## Appendix: Three orientations that separate Raman widths

### Polarised spectra and conventions

Light travels along $X$ with its electric field along $Z$, and scattering is collected along $Y$. The analyser passes $Z$ (VV) or $X$ (VH). Frequencies $\omega$ are angular and counted from the band centre, widths are half-widths at half-maximum (HWHM), and each spectrum is

$$I(\omega)=\frac1\pi\int_0^\infty \cos(\omega t)\,G(t)\,dt .$$

The premises are an isotropic classical liquid of linear molecules, no correlation between different molecules, and no correlation between vibration and rotation. For a totally symmetric stretch with molecular axis $\mathbf u$, the polarizability derivative is

$$\alpha'_{ij}=a\,\delta_{ij}+\beta\left(u_iu_j-\tfrac13\delta_{ij}\right).$$

The isotropic averages are $\langle u_X^2u_Z^2\rangle=1/15$ and $\langle(u_Z^2-\tfrac13)^2\rangle=4/45$. Isotropy also gives all components of the rank-2 part the same normalised correlation function $C_2(t)=\langle P_2(\mathbf u(0)\cdot\mathbf u(t))\rangle$. Hence

$$G_{VH}=\frac{\beta^2}{15}\,C_{\rm vib}C_2,\qquad G_{VV}=a^2C_{\rm vib}+\frac{4\beta^2}{45}\,C_{\rm vib}C_2 .$$

With $I_{\rm aniso}\equiv I_{VH}$, the two bands separate as

$$I_{VV}=I_{\rm iso}+\tfrac43 I_{\rm aniso},\qquad I_{\rm iso}=I_{VV}-\tfrac43 I_{VH}.$$

The isotropic band contains $C_{\rm vib}$ alone. A parallel infrared band, whose transition dipole lies along $\mathbf u$, contains $C_{\rm vib}C_1$ instead, with $C_1(t)=\langle\mathbf u(0)\cdot\mathbf u(t)\rangle$.

### The three-site model

Let $z=u_Z$ take three equally likely values $(s,0,-s)$. The isotropic second moment $\langle z^2\rangle=1/3$ requires $2s^2/3=1/3$, so $s=1/\sqrt2$. The polar angles are $\pi/4$, $\pi/2$ and $3\pi/4$. The axis hops between neighbouring sites at rate $2D$ in either direction:

$$\frac{d\mathbf p}{dt}=-2D\,L\,\mathbf p,\qquad
L=\begin{pmatrix}1&-1&0\\-1&2&-1\\0&-1&1\end{pmatrix}.$$

The values of $P_1$ and $P_2$ at the sites form the vectors

$$\mathbf v_1=\tfrac{1}{\sqrt2}(1,0,-1)^T,\qquad \mathbf v_2=\tfrac14(1,-2,1)^T .$$

Direct multiplication gives $L\mathbf v_1=\mathbf v_1$ and $L\mathbf v_2=3\mathbf v_2$. The normalised correlation functions are therefore

$$C_l(t)=\frac{\mathbf v_l^Te^{-2DLt}\mathbf v_l}{\mathbf v_l^T\mathbf v_l}=e^{-l(l+1)Dt},\qquad l=1,2 .$$

Three sites are the minimum for this result: a two-site chain has a single decaying mode, whereas two different decay rates are needed.

For $C_{\rm vib}=e^{-\Gamma t}$ the isotropic band is a Lorentzian of HWHM $\Gamma$. The other bands are Lorentzians of HWHM

$$\Gamma_{\rm IR}=\Gamma+2D,\qquad \Gamma_{VH}=\Gamma+6D .$$

With $\tau_l=\int_0^\infty C_l\,dt$, the correlation times obey $\tau_1/\tau_2=3$.

### Comparison with diffusion on the sphere

Small-step (Debye) diffusion obeys $\partial p/\partial t=D\nabla^2p$ on the unit sphere. Spherical harmonics of rank $l$ are eigenfunctions of $\nabla^2$ with eigenvalue $-l(l+1)$, so $C_l=e^{-l(l+1)Dt}$ for every $l$. The three-site model reproduces this law for $l=1$ and $l=2$.

It does not reproduce rank 3. At the sites $P_3(z)=-z/4$, so this function decays at $2D$ instead of $12D$. The model also gives $\langle P_2^2\rangle=1/8$ instead of the spherical value $1/5$. The intensity factors above are therefore taken from the spherical average, and the sites supply the normalised time dependence.

### Finite steps at 77 K

Consider a model of liquid N$_2$ at 77 K: a rigid rotor of two masses $m=$ 14 amu at an assumed separation $r=$ 0.11 nm. Its moment of inertia is $\mathcal I=mr^2/2$, and $\kappa=k_BT/\mathcal I$ is the mean square angular velocity about each transverse axis. Rotational velocity is assumed to relax in $\tau_J=$ 0.07 ps.

To include this relaxation, let each bond between neighbouring sites carry a probability current $j_n$:

$$\dot p_1=-j_1,\quad \dot p_2=j_1-j_2,\quad \dot p_3=j_2,\qquad
\dot j_n=-\frac{j_n}{\tau_J}+2\kappa\,(p_n-p_{n+1}).$$

The currents start at zero. Eliminating them gives $\ddot{\mathbf p}+\dot{\mathbf p}/\tau_J=-2\kappa L\mathbf p$, and projection on $\mathbf v_l$ yields

$$\ddot C_l+\frac{\dot C_l}{\tau_J}+A_lC_l=0,\qquad A_l=l(l+1)\kappa,\quad C_l(0)=1,\quad \dot C_l(0)=0 .$$

The coupling $2\kappa$ gives the short-time law of free classical rotation. In a short time $t$ the axis turns through an angle with $\langle\theta^2\rangle=2\kappa t^2$. Since $P_l(\cos\theta)\simeq1-l(l+1)\theta^2/4$, this gives $C_l\simeq1-A_lt^2/2$, as the differential equation does.

When $\tau_J\to0$ at fixed $\kappa\tau_J$, the currents follow the population differences and the hopping model returns with $D=\kappa\tau_J$. At finite $\tau_J$, integrating the equation for $C_l$ over time gives

$$\tau_l=\frac{1}{A_l\tau_J}=\frac{1}{l(l+1)D}.$$

The ratio $\tau_1/\tau_2=3$ thus survives in this model. The widths change, because the rotational profile is no longer Lorentzian:

$$S_l(\omega)=\frac1\pi\,\frac{A_l/\tau_J}{(A_l-\omega^2)^2+\omega^2/\tau_J^2}.$$

Define $\epsilon_l=A_l\tau_J^2=\tau_J/\tau_l$. For $2\epsilon_l<1$ the maximum lies at $\omega=0$. Setting $S_l(w_l)=S_l(0)/2$ gives a quadratic equation for $w_l^2$, whose positive root is

$$w_l=\frac1{\tau_J}\left[\frac{2\epsilon_l-1+\sqrt{(1-2\epsilon_l)^2+4\epsilon_l^2}}{2}\right]^{1/2}.$$

As $\epsilon_l\to0$, $w_l\tau_J/\epsilon_l\to1$, which restores $w_l=l(l+1)D$.

### Numbers

The parameters give $D=$ 0.529 ps$^{-1}$, $\tau_1=$ 0.945 ps and $\tau_2=$ 0.315 ps. Angular frequencies are divided by $2\pi c$ to obtain wavenumbers. The rotational half-widths, taken for $\Gamma=0$, are:

| Rank and band | $\epsilon_l$ | Small-step $l(l+1)D$ / cm$^{-1}$ | Finite-step $w_l$ / cm$^{-1}$ |
|---|---:|---:|---:|
| $l=1$, parallel IR | 0.0741 | 5.62 | 6.06 |
| $l=2$, VH Raman | 0.222 | 16.9 | 21.2 |

The stretch of homonuclear N$_2$ has no dipole derivative, because inversion maps the stretched molecule onto itself. The $l=1$ row therefore describes a model polar rotor with the same $\mathcal I$ and $\tau_J$; the $l=2$ row describes the Raman band of the N$_2$ model.

For an assumed isotropic HWHM of 0.1 cm$^{-1}$, the small-step formula gives a VH HWHM of 17.0 cm$^{-1}$.

Small-step diffusion requires $\tau_J\ll\tau_2$, but here $\tau_J/\tau_2=$ 0.222. The finite-step VH half-width exceeds $6D$ by 25.6 percent, and the width ratio is $w_2/w_1=$ 3.49 instead of 3. Setting the VH half-width equal to $6D$ would therefore overestimate $D$ in this model by the same percentage, even though the ratio of the integral correlation times remains 3.

The relaxation time $\tau_J$ is varied in the figure, which compares the finite-step half-widths $w_l$ with the small-step values $l(l+1)D$ at fixed $T=$ 77 K, $m=$ 14 amu and $r=$ 0.11 nm, for $\Gamma=0$. The two descriptions merge at short $\tau_J$; as $\tau_J$ grows, the finite-step curves rise above the straight small-step lines, and the gap is larger for $l=2$ than for $l=1$. The vertical line marks the assumed $\tau_J=$ 0.07 ps.

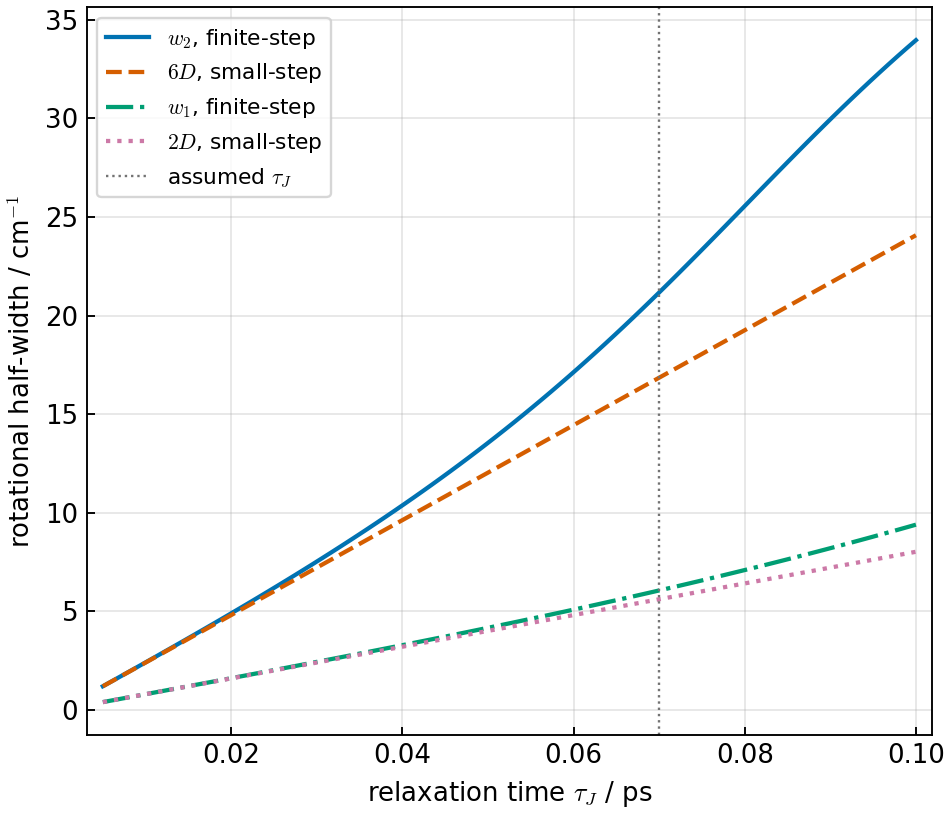

